\section*{Site blocking by diethylamine in a closed volume}

An aminosilane with one diethylamino ligand reacts with a silanol group on silica by ligand exchange:
\begin{equation}
\equiv\!\mathrm{SiOH} + \mathrm{(C_2H_5)_2N{-}SiR_3} \;\longrightarrow\; \equiv\!\mathrm{Si{-}O{-}SiR_3} + \mathrm{HN(C_2H_5)_2}
\end{equation}
Here R is a group taken as inert. In the model below, the released diethylamine can bind to a silanol that is still free and so block it for the precursor. The question is how many sites are blocked for each precursor that has adsorbed.

\subsection*{Premises and symbols}

Call the by-product HL. Each adsorbing precursor releases $y$ molecules of HL into the gas; for the reaction above, $y=1$. A site is the group of surface hydroxyls that supplies the $y$ hydrogens. One precursor fills one site, and one HL blocks one site. Both bind irreversibly.

The volume is closed and well mixed, so every site meets the same gas. Let $N_P$ and $N_H$ be the numbers of precursor and HL molecules in the gas, and let $\theta$ be the fraction of the $S_0$ sites that is free. Precursors adsorb at the rate $k_1\theta N_P$ and HL at the rate $k_2\theta N_H$, with $k_1$ and $k_2$ in inverse time. Neither species has another sink. At the start $N_P=N_0$, $N_H=0$ and $\theta=1$. Define
\begin{equation}
r=\frac{k_2}{k_1}>0,\qquad u=\frac{N_P}{N_0},\qquad X=1-u,\qquad B=\frac{N_b}{N_0X},
\end{equation}
where $X$ is the precursor conversion, $N_b$ the number of blocked sites, and $B$ the number of blocked sites per adsorbed central atom (a metal atom in a metal precursor, silicon here).

The result to be derived, for $0<X<1$ and $r\neq1$, is
\begin{equation}
B=\frac{y}{X}\left[1-\frac{r(1-X)-(1-X)^r}{r-1}\right].
\label{result}
\end{equation}

\textbf{Stop and predict.} Can the sites run out before the conversion $X$ is reached?

They can if there are too few. Adsorption of $N_0X$ precursors releases $yN_0X$ molecules of HL, so at most $(1+y)N_0X$ sites are used. If
\begin{equation}
S_0>(1+y)N_0,
\label{capacity}
\end{equation}
then $\theta$ stays above a positive bound and every $X<1$ is reached in finite time. This condition is assumed from here on.

\subsection*{First derivation: remove time from the rate equations}

The balances for the two gases are
\begin{equation}
\frac{dN_P}{dt}=-k_1\theta N_P,\qquad
\frac{dN_H}{dt}=yk_1\theta N_P-k_2\theta N_H .
\end{equation}
The free fraction $\theta$ depends on everything that has adsorbed so far, which couples the equations nonlinearly.

\textbf{Stop and predict.} What happens to $\theta$ if you divide the second equation by the first?

It cancels, because both adsorption rates contain the same factor $\theta$. With $h=N_H/N_0$, the quotient is
\begin{equation}
\frac{dh}{du}=\frac{yk_1u-k_2h}{-k_1u}=-y+\frac{r\,h}{u}.
\label{hu}
\end{equation}
This equation is linear. Look for a combination $q=h+cu$, with constant $c$, that obeys the simpler equation $dq/du=rq/u$. From (\ref{hu}),
\begin{equation}
\frac{dq}{du}=-y+c+\frac{rh}{u},\qquad \frac{rq}{u}=\frac{rh}{u}+rc .
\end{equation}
The two agree if $c-y=rc$, so $c=-y/(r-1)$. This is where $r\neq1$ enters.

\textbf{Stop and predict.} How does $q$ depend on $u$?

Since $dq/du=rq/u$, the derivative of $q\,u^{-r}$ vanishes, and $q(u)=q(1)\,u^r$. At the start $u=1$ and $h=0$, so $q(1)=-y/(r-1)$. Therefore
\begin{equation}
h=q+\frac{yu}{r-1}=\frac{y\,(u-u^r)}{r-1}.
\label{h}
\end{equation}
Check the sign: for $0<u<1$, $u-u^r$ is positive when $r>1$ and negative when $r<1$. The denominator changes sign in the same way, so $h$ is positive in both cases.

Every released HL is either in the gas or on a site. Hence $N_b=yN_0X-N_0h$, and
\begin{equation}
B=\frac{y}{X}\left[1-u-\frac{u-u^r}{r-1}\right].
\label{split}
\end{equation}
The terms after the 1 combine through
\begin{equation}
u+\frac{u-u^r}{r-1}=\frac{ru-u^r}{r-1}.
\end{equation}
Putting $u=1-X$ gives (\ref{result}).

\subsection*{Second derivation: follow the released molecules}

Now start from single molecules instead of balances. Between times $t'$ and $t$, a precursor molecule in the gas has the chance $k_1\theta\,dt$ of adsorbing in each short interval $dt$. An HL molecule has the chance $k_2\theta\,dt$. Their probabilities of staying in the gas throughout are
\begin{equation}
p_P=\exp\left(-k_1\int_{t'}^{t}\theta\,dt''\right),\qquad
p_H=\exp\left(-k_2\int_{t'}^{t}\theta\,dt''\right).
\end{equation}

\textbf{Stop and predict.} Can $p_H$ be found without knowing $\theta(t)$?

Yes. Both exponents contain the same integral, so $p_H=p_P^{\,r}$. The precursors act as a clock. Let $v$ be their remaining fraction at $t'$ and $u$ the fraction at $t$. For a large number of molecules $p_P=u/v$, and so
\begin{equation}
p_H=\left(\frac{u}{v}\right)^r .
\end{equation}

Sort the HL molecules by the moment of their release. While the remaining precursor fraction falls from $v$ to $v-dv$, $N_0\,dv$ precursors adsorb and $yN_0\,dv$ molecules of HL enter the gas. By the time the remaining fraction is $u$, the part $1-(u/v)^r$ of this group sits on sites.

\textbf{Stop and predict.} Which groups must be added, and between which limits?

All groups released so far, from $v=1$ at the start down to $v=u$:
\begin{equation}
N_b=yN_0\int_u^1\left[1-\left(\frac{u}{v}\right)^r\right]dv .
\label{cohort}
\end{equation}
For $r\neq1$ the integral is
\begin{equation}
1-u-u^r\,\frac{1-u^{1-r}}{1-r}
=1-u-\frac{u^r-u}{1-r}
=1-\frac{ru-u^r}{r-1}.
\end{equation}
Division of $N_b$ by $N_0X$, with $u=1-X$, gives (\ref{result}) again.

The integral also covers equal rate constants. At $r=1$ it equals $1-u+u\ln u$, so
\begin{equation}
B=y\left[1+\frac{1-X}{X}\ln(1-X)\right]\qquad(r=1),
\end{equation}
which is the limit of (\ref{result}) as $r\to1$.

\subsection*{Reading the result}

\textbf{Stop and predict.} If the conversion doubles, does $B$ double?

Let $G(X)$ be the square bracket in (\ref{result}). Differentiation gives
\begin{equation}
G(0)=0,\qquad G'(0)=0,\qquad G''(X)=r(1-X)^{r-2}.
\end{equation}
Integrating twice from zero yields $G(X)=\int_0^X(X-s)\,G''(s)\,ds$. With $s=Xw$ and $B=yG/X$,
\begin{equation}
\frac{B}{X}=yr\int_0^1(1-w)(1-Xw)^{r-2}\,dw .
\label{ratio}
\end{equation}
Three cases follow:
\begin{itemize}
\item For $r<2$ the integrand grows with $X$, so $B$ more than doubles.
\item For $r=2$ the integral is $1/2$ and $B=yX$, so $B$ doubles.
\item For $r>2$ the integrand falls with $X$, so $B$ less than doubles.
\end{itemize}
As $X\to0$, (\ref{ratio}) gives $B/X\to yr/2$. Blocking per adsorbed precursor thus starts from zero, because HL must first be released. As $X\to1$, (\ref{result}) gives $B\to y$: under condition (\ref{capacity}), all released HL ends on sites.

The number $B$ of blocked sites per adsorbed central atom is plotted against the conversion $X$ for three rate ratios $r$, with $y=1$ held fixed. The curve for $r=2$ is a straight line; the one for smaller $r$ bends upward, and the one for larger $r$ rises steeply at first and then flattens.

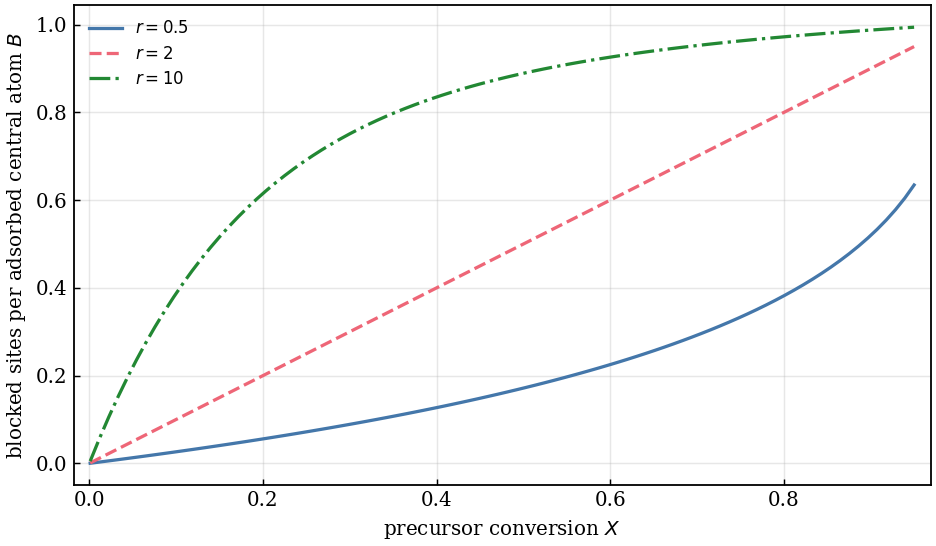

\subsection*{A worked case}

Take a model aminosilane with $y=1$ and an assumed rate ratio $r=0.5$. The closed volume is charged with $N_0/S_0=0.4$ precursor molecules per silanol. Condition (\ref{capacity}) holds, since $(1+y)N_0/S_0=0.80$ is less than 1.

\textbf{Stop and predict.} The conversion rises from $X=0.4$ to $X=0.8$. By more or less than a factor of 2 does $B$ rise?

Since $r<2$, by more. Equation (\ref{result}) gives
\begin{equation}
B(0.4)=0.127,\qquad B(0.8)=0.382,
\end{equation}
a rise by a factor of 3.01. At the higher conversion, the fraction $1-B/y=0.618$ of the released amine is still in the gas. The free fraction of silanols follows from the site count,
\begin{equation}
\theta=1-\frac{N_0}{S_0}\,X(1+B)=0.558.
\end{equation}
These values belong to the model with its assumed $r$.

\subsection*{What each route assumes}

\textbf{Both routes} assume a closed, well-mixed volume, no HL at the start, irreversible binding, a fixed number $y$ of HL per adsorbed precursor, and no other sink. Both need a constant ratio $r$ and enough sites to reach $X$. Both also need the two rates to contain the same factor $\theta$. Any other positive function of $\theta$, if shared by both rates, would cancel in the same way.

\textbf{The first route} treats $N_P$ and $N_H$ as smooth functions of time that obey the rate equations. It uses the steady fall of $u$ to replace time as the variable. Its combination $q$ exists for $r\neq1$.

\textbf{The second route} assumes that a molecule's chance of binding does not depend on how long it has been in the gas, so freshly released HL counts as mixed at once. It also assumes numbers large enough to equate surviving fractions with probabilities. Its integral (\ref{cohort}) holds for every $r>0$; the condition $r\neq1$ enters when the power of $v$ is integrated.